# Corresponding states: pressure scales as $f/h$, not as $fh$

Two classical fluids whose pair potentials differ by an energy factor $f$ and a volume factor $h$ have pressures in the ratio $f/h$ at corresponding states. **The attempt in section 2 is wrong**: it scales the pressure by $fh$. Sections 3 and 4 expose and locate the fault, sections 5 and 6 derive and check Pitzer's molecular law of corresponding states, and section 7 gives the size of the error for models of liquid Na, K, Rb and Cs at their melting points.

## 1. Premises and notation

1. Each substance consists of $N$ identical structureless particles of mass $m$ that obey classical statistical mechanics at temperature $T$. Hard walls confine the particle centres to a volume $V$, and the container keeps its shape when $V$ changes.
2. The potential energy is a sum over pairs, $U=\sum_{i<j}u(r_{ij})$, and $u$ depends on neither temperature nor density.
3. The substances are *conformal*: each potential is a stretched copy of one reference potential $u_0$,
$$u(r)=f\,u_0\!\left(r/h^{1/3}\right).\tag{1}$$
4. For statements about phases we take the thermodynamic limit, assume that it exists, and assume that the reference substance has a liquid–vapour critical point and a solid–liquid–vapour triple point.

The subscript 0 marks the reference substance. If $\varepsilon$ is the well depth and $\sigma$ the particle diameter, then $f=\varepsilon/\varepsilon_0$ and $h=(\sigma/\sigma_0)^3$. Both are positive pure numbers; $h$ is a ratio of volumes and is unrelated to Planck's constant.

With Boltzmann's constant $k$, the configuration integral and the configurational free energy are

$$Q(T,V)=\frac{1}{N!}\int_{V^N}e^{-U/kT}\,d^3r_1\cdots d^3r_N,\qquad A_{\rm conf}=-kT\ln\frac{Q}{v_*^N}.\tag{2}$$

The fixed volume $v_*$ makes the argument of the logarithm a pure number and is the same for all substances. We write $A_0$ for $A_{\rm conf}$ of the reference. The full Helmholtz energy is $A=A_{\rm conf}+NkT\ln(\Lambda^3/v_*)$, with the thermal wavelength $\Lambda=\hbar\sqrt{2\pi/(mkT)}$. The second term does not contain $V$, so the mass drops out of the pressure $p$, the isothermal bulk modulus $K_T$ and the compressibility factor $Z$:

$$p=-\left(\frac{\partial A_{\rm conf}}{\partial V}\right)_{T,N},\qquad K_T=-V\left(\frac{\partial p}{\partial V}\right)_{T,N},\qquad Z=\frac{pV}{NkT}.\tag{3}$$

The state $(T,V)$ of a substance *corresponds* to the state $T_0=T/f$, $V_0=V/h$ of the reference with the same $N$. The number densities $\rho=N/V$ are then related by $\rho_0=h\rho$.

### The four model liquids

We use four conformal model liquids labelled Na, K, Rb and Cs, with model Na as the reference. Their energy and diameter ratios are assumed round values. Every number on this page is a result for these models and is no statement about the real metals.

| Model | $f$ (assumed) | $\sigma/\sigma_0$ (assumed) | $h$ |
|---|---|---|---|
| Na | 1 | 1 | 1 |
| K | 0.9 | 1.25 | 1.95 |
| Rb | 0.85 | 1.35 | 2.46 |
| Cs | 0.8 | 1.45 | 3.05 |

"Melting point" means melting under the substance's own vapour pressure, that is, the triple point. For the reference liquid at this point we assume a temperature of 370 K, a number density of 25 nm⁻³ and a bulk modulus of 5 GPa. The aim is to predict the bulk moduli of the other three liquids at their melting points.

## 2. The wrong attempt

**This section reaches a wrong answer.** Its lines are labelled W1 to W5, and a tilde marks each quantity that carries the fault.

Measure all particle coordinates in units stretched by $h^{1/3}$. Each of the $N$ volume elements gives a factor $h$, and the factor $f$ in the energy is absorbed into the temperature:

$$Q(T,V)=h^N Q_0(T/f,\,V/h).\tag{W1}$$

Take the logarithm and multiply by $-kT$:

$$A_{\rm conf}(T,V)=f\,A_0(T/f,\,V/h)-NkT\ln h.\tag{W2}$$

Now differentiate with respect to volume. The last term drops out. The attempt argues that energies bring a factor $f$ and volumes a factor $h$, and writes

$$\tilde p(T,V)=-f\,h\,\frac{\partial A_0}{\partial V_0}=f\,h\,p_0(T/f,\,V/h).\qquad\textbf{(wrong)}\tag{W3}$$

This function has a horizontal inflection where $p_0$ has one, so the critical constants come out as

$$T_c=fT_{c,0},\qquad V_c=hV_{c,0},\qquad \tilde p_c=fh\,p_{c,0}.\qquad\textbf{(wrong }p_c\textbf{)}\tag{W4}$$

The operator $V\,\partial/\partial V$ equals $V_0\,\partial/\partial V_0$, so the bulk modulus inherits the factor of the pressure:

$$\tilde K_T(T,V)=fh\,K_{T,0}(T/f,\,V/h).\qquad\textbf{(wrong)}\tag{W5}$$

Applied at the melting points, (W5) gives 8.79 GPa for model K, 10.5 GPa for model Rb and 12.2 GPa for model Cs, against 5 GPa for model Na. The **wrong conclusion** is that the liquids become stiffer along the series from Na to Cs.

## 3. The symptom: the ideal gas law is lost

Form the compressibility factor from (W3), using $V=hV_0$ and $T=fT_0$:

$$\tilde Z=\frac{(fh\,p_0)(hV_0)}{Nk\,fT_0}=h^2Z_0.\tag{4}$$

Dilute the reference until it is an ideal gas, so that $Z_0\to1$. Equation (4) then gives $\tilde Z\to h^2$. The vapour of model Cs would exert 9.29 times the ideal gas pressure, however far apart its particles are.

The contradiction is plainest for $u_0=0$. Equation (1) then gives $u=0$ for every $f$ and $h$, so all the substances are one and the same ideal gas. Yet (W3) gives

$$\tilde p=fh\,\frac{Nk(T/f)}{V/h}=h^2\,\frac{NkT}{V},$$

which depends on a number $h$ that we are free to choose. The same test fixes the right powers. A trial rule $p=f^{\alpha}h^{\beta}p_0$ turns the ideal gas pressure into $f^{\alpha-1}h^{\beta+1}NkT/V$, and this is independent of $f$ and $h$ if and only if $\alpha=1$ and $\beta=-1$.

A second symptom appears at any density. The reversible work of an isothermal expansion from $V_1$ to $V_2$ must equal the drop in free energy. With $dV=h\,dV_0$, lines (W3) and (W2) give instead

$$\int_{V_1}^{V_2}\tilde p\,dV=fh^2\int_{V_1/h}^{V_2/h}p_0\,dV_0=h^2\left[A_{\rm conf}(T,V_1)-A_{\rm conf}(T,V_2)\right].\tag{5}$$

For $h\neq1$ the pressure (W3) therefore contradicts the free energy from which it was supposed to follow. This places the fault between (W2) and (W3).

### Checks that miss the fault

- **Units of (W3).** Since $f$ and $h$ are pure numbers, $fh\,p_0$ has the unit of a pressure.
- **The reference itself.** At $h=1$ the factors $fh$ and $f/h$ coincide.
- **Changing the reference in two stages.** The factors $f$ and $h$ of successive scalings multiply, and so do both $fh$ and $f/h$.
- **Critical temperature and volume.** A constant factor in front of $p$ does not move the zeros of its volume derivatives.

A dimensional check does work once $f$ and $h$ are written out. Line (W3) says that $\tilde p/(\varepsilon\sigma^3)$ is the same for all substances at corresponding states. That combination has the dimension of an inverse volume squared, so it cannot serve as a dimensionless reduced pressure.

## 4. The faulty line

The faulty line is **(W3)**. The function $A_0$ depends on $V$ through $V_0=V/h$, and the chain rule reads

$$\frac{\partial}{\partial V}=\frac{dV_0}{dV}\,\frac{\partial}{\partial V_0}=\frac1h\,\frac{\partial}{\partial V_0}.\tag{6}$$

The attempt used $dV/dV_0=h$ in place of $dV_0/dV=1/h$. Pressure is an energy *per* volume, so the volume factor belongs in the denominator. Putting it in the numerator multiplies the result by $h^2$, the factor found in (4) and (5).

Lines (W1) and (W2) are sound, as are $T_c$ and $V_c$ in (W4). The critical pressure in (W4) and the modulus in (W5) inherit the fault.

## 5. The mended derivation

### Configuration integral

Substitute $\mathbf r_i=h^{1/3}\mathbf x_i$ in (2). The substitution has three effects:

- Each volume element becomes $d^3r_i=h\,d^3x_i$.
- Each $\mathbf x_i$ ranges over a container of the same shape and of volume $V/h$.
- By (1), $u(r_{ij})=f\,u_0(x_{ij})$, so that $U/kT=U_0/[k(T/f)]$, where $U_0=\sum_{i<j}u_0(x_{ij})$.

Together they give

$$Q(T,V)=\frac{h^N}{N!}\int_{(V/h)^N}e^{-U_0/[k(T/f)]}\,d^3x_1\cdots d^3x_N=h^NQ_0(T/f,\,V/h).\tag{7}$$

By definition $A_0(T_0,V_0)=-kT_0\ln(Q_0/v_*^N)$. Since $kT=f\,kT_0$, the logarithm of (7) yields

$$A_{\rm conf}(T,V)=f\,A_0(T/f,\,V/h)-NkT\ln h.\tag{8}$$

### Pressure

Differentiate (8) at fixed $T$ and $N$ with the chain rule (6):

$$\boxed{\,p(T,V)=\frac fh\,p_0(T/f,\,V/h)\,}\tag{9}$$

The definitions (3) then give, at corresponding states,

$$K_T=\frac fh\,K_{T,0},\qquad Z=Z_0.\tag{10}$$

Both symptoms are gone: $Z\to1$ whenever $Z_0\to1$, and the work integral loses its factor $h^2$. Equations (7) to (10) rest on premises 1 to 3 and hold for any $N$.

### Reduced form

Insert $f=\varepsilon/\varepsilon_0$ and $h=(\sigma/\sigma_0)^3$. At corresponding states,

$$\frac{kT}{\varepsilon}=\frac{kT_0}{\varepsilon_0},\qquad \rho\sigma^3=\rho_0\sigma_0^3,\qquad \frac{p\sigma^3}{\varepsilon}=\frac{p_0\sigma_0^3}{\varepsilon_0}.$$

From here on we also use premise 4. In the thermodynamic limit the pressure depends on $N$ and $V$ through $\rho$, so

$$\boxed{\,\frac{p\sigma^3}{\varepsilon}=\Pi\!\left(\frac{kT}{\varepsilon},\,\rho\sigma^3\right)}\tag{11}$$

This is Pitzer's law. The function $\Pi$ is universal in the sense just proved: it is fixed by the shape of $u_0$ and is shared by all members of the conformal family.

### Critical point

Each further volume derivative of (9) brings another factor $1/h$:

$$\frac{\partial^np}{\partial V^n}=\frac{f}{h^{n+1}}\,\frac{\partial^np_0}{\partial V_0^n}.$$

The first and second derivatives thus vanish at the state that corresponds to the critical point of the reference. Hence

$$T_c=fT_{c,0},\qquad V_c=hV_{c,0},\qquad p_c=\frac fh\,p_{c,0},\qquad Z_c=\frac{p_cV_c}{NkT_c}=Z_{c,0}.\tag{12}$$

### Coexistence and melting

Phases coexist when they have equal temperature, pressure and chemical potential $\mu=(\partial A/\partial N)_{T,V}$. From (8), with $\mu_{{\rm conf},0}=\partial A_0/\partial N$,

$$\mu(T,\rho)=f\,\mu_{{\rm conf},0}(T/f,\,h\rho)-kT\ln h+kT\ln(\Lambda^3/v_*).\tag{13}$$

The last two terms are the same in every phase at a given temperature and cancel from the coexistence condition. By (9) and (13), phases that coexist in the reference therefore coexist at the corresponding state of every other member. The integral (2) runs over all configurations, crystalline ones included, so this holds for the solid as well. The triple points are corresponding states, and the melting temperature $T_m$ and the density $\rho_m$ of the liquid there obey

$$T_m=fT_{m,0},\qquad \rho_m=\rho_{m,0}/h.\tag{14}$$

The whole solid–liquid line $T_{sl}(p)$ maps in the same way:

$$T_{sl}(p)=f\,T_{sl,0}(ph/f),\qquad \frac{dT_{sl}}{dp}=h\,\frac{dT_{sl,0}}{dp_0}.\tag{15}$$

The Clapeyron equation $dT_{sl}/dp=\Delta v/\Delta s$ confirms the slope. Here $\Delta v$ and $\Delta s$ are the changes of volume and entropy per particle on melting. The temperature derivative of (8) gives the configurational entropy per particle as $s_{\rm conf}=s_{{\rm conf},0}+k\ln h$. The constant and the kinetic entropy cancel between the phases, so $\Delta s=\Delta s_0$, while $\Delta v=h\,\Delta v_0$. Their ratio scales as $h$.

## 6. Three checks of the factor $f/h$

### Virial theorem

For a differentiable pair potential the virial theorem states

$$pV=NkT-\frac13\Big\langle\sum_{i<j}r_{ij}\,u'(r_{ij})\Big\rangle,\tag{16}$$

where the brackets denote the canonical average. By (1), $r\,u'(r)=f\,x\,u_0'(x)$ with $x=r/h^{1/3}$, and the Boltzmann weights of corresponding configurations are equal. Both terms on the right are therefore $f$ times their reference values, so $pV=f\,p_0V_0$. Division by $V=hV_0$ returns (9).

### Two particles in a sphere

For $N=2$ in a sphere of radius $R$, the configuration integral can be evaluated without any scaling argument. At a fixed separation vector of length $r\le2R$, the first particle can occupy the overlap of two spheres whose centres are $r$ apart. This overlap has the volume

$$\Omega(r)=\frac{4\pi}{3}R^3-\pi R^2r+\frac{\pi}{12}r^3.$$

Since $\Omega(2R)=0$ and $\partial\Omega/\partial V=1-r/(2R)$, equations (2) and (3) become

$$Q=2\pi\int_0^{2R}r^2\,\Omega\,e^{-u/kT}dr,\qquad p=\frac{2\pi kT}{Q}\int_0^{2R}r^2\left(1-\frac{r}{2R}\right)e^{-u/kT}dr.\tag{17}$$

For this check assume the Lennard-Jones shape $u=4\varepsilon[(\sigma/r)^{12}-(\sigma/r)^6]$, and put the reference at $kT_0/\varepsilon_0$ = 1 and $R_0/\sigma_0$ = 2. Numerical integration gives a pressure of 0.0580 in units of $\varepsilon_0/\sigma_0^3$. With the $f$ and $h$ of model Cs, at the temperature $fT_0$ and the radius $h^{1/3}R_0$, it gives 0.0152 in the same units. The ratio is 0.262. It agrees with $f/h$ = 0.262 and rules out $fh$ = 2.44.

### Van der Waals model

Take hard spheres of diameter $\sigma$ with the attraction $u=-\varepsilon(\sigma/r)^6$ for $r>\sigma$. The van der Waals model gives the cores a free volume $V-Nb$ and adds the attraction as a first-order perturbation with a uniform pair distribution outside the core:

$$A_{\rm conf}=-NkT\left[1+\ln\frac{V-Nb}{Nv_*}\right]-\frac{aN^2}{V},$$

$$b=\frac{2\pi}{3}\sigma^3,\qquad a=-2\pi\int_\sigma^\infty u\,r^2dr=\frac{2\pi}{3}\varepsilon\sigma^3.$$

Thus $b=hb_0$ and $a=fh\,a_0$, and this free energy satisfies (8). Its pressure $p=NkT/(V-Nb)-aN^2/V^2$ has the critical point

$$kT_c=\frac{8a}{27b},\qquad V_c=3Nb,\qquad p_c=\frac{a}{27b^2},\qquad Z_c=\frac38,$$

in agreement with (12). The product $fh$ is the scale factor of the coefficient $a$, an energy times a volume. In the pressure, $a$ is divided by a squared volume, which turns $fh$ into $f/h$.

## 7. Size of the error at the melting points

The wrong and the mended results differ by

$$\frac{\tilde p}{p}=\frac{\tilde p_c}{p_c}=\frac{\tilde K_T}{K_T}=h^2=\left(\frac{\sigma}{\sigma_0}\right)^6.\tag{18}$$

This ratio is independent of $f$, of the state and of the shape of the potential. Because of the sixth power, a diameter that exceeds the reference diameter by 1.60 % already makes the pressure 10 % too high. For a particle smaller than the reference, the wrong pressure is too small in magnitude.

Equations (10) and (14) and the wrong line (W5) give the following values for the model liquids at their melting points.

| Model | $T_m$ (K) | $\rho_m$ (nm⁻³) | $K_T$, mended (GPa) | $\tilde K_T$, wrong (GPa) | Error factor $h^2$ |
|---|---|---|---|---|---|
| Na | 370 | 25 | 5 | 5 | 1 |
| K | 333 | 12.8 | 2.30 | 8.79 | 3.81 |
| Rb | 314 | 10.2 | 1.73 | 10.5 | 6.05 |
| Cs | 296 | 8.20 | 1.31 | 12.2 | 9.29 |

The slip reverses the trend. The mended modulus falls from model Na to model Cs, because a smaller energy is spread over a larger volume, whereas the wrong modulus rises. The vapour pressure at the melting point is too high by the same factor $h^2$.

The reversal of the trend comes from the misplaced volume factor: at the melting point (10) gives $K_T/f=K_{T,0}/h$, whereas (W5) gives $hK_{T,0}$. The figure shows both against the diameter ratio $\sigma/\sigma_0=h^{1/3}$ for $K_{T,0}$ = 5 GPa, and the points are the moduli of the table divided by $f$. The falling mended curve and the rising wrong curve cross at the reference, where the slip cannot be seen, and elsewhere they differ by the factor $h^2$.

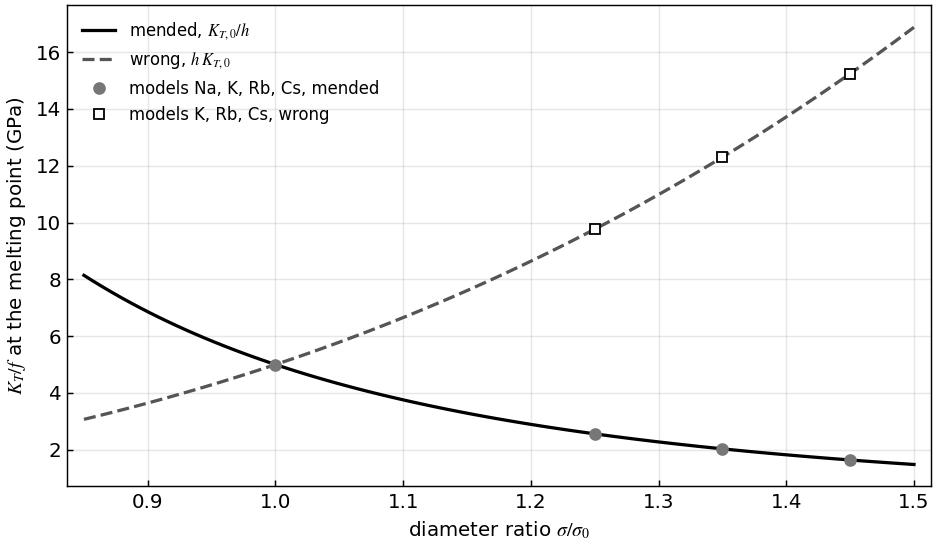

Two further quantities contain a pressure in the denominator and come out too small by that factor. The first is the slope of the melting line, for which the factor $fh$ would give $1/h$ times the reference slope in place of the $h$ times of (15). For the reference we assume that $\Delta v_0$ is 2.5 % of the liquid's volume per particle and that $\Delta s_0/k$ = 0.8; the Clapeyron equation then fixes its slope.

The second is the long-wavelength limit of the liquid's structure factor, given by the compressibility equation as $S(0)=\rho kT/K_T$. By (10) and (14), the factors $f$ and $h$ cancel in this combination, so all four liquids share one value at their melting points. Line (W5) gives that value divided by $h^2$.

| Model | $dT_{sl}/dp$, mended (K/GPa) | $dT_{sl}/dp$, wrong (K/GPa) | $S(0)$, mended | $S(0)$, wrong |
|---|---|---|---|---|
| Na | 90.5 | 90.5 | 0.0255 | 0.0255 |
| K | 177 | 46.4 | 0.0255 | 0.00670 |
| Rb | 223 | 36.8 | 0.0255 | 0.00422 |
| Cs | 276 | 29.7 | 0.0255 | 0.00275 |

For model Cs at its melting point, scaling by $fh$ thus overstates the bulk modulus by 829 % and understates the melting slope and $S(0)$ by 89.2 %.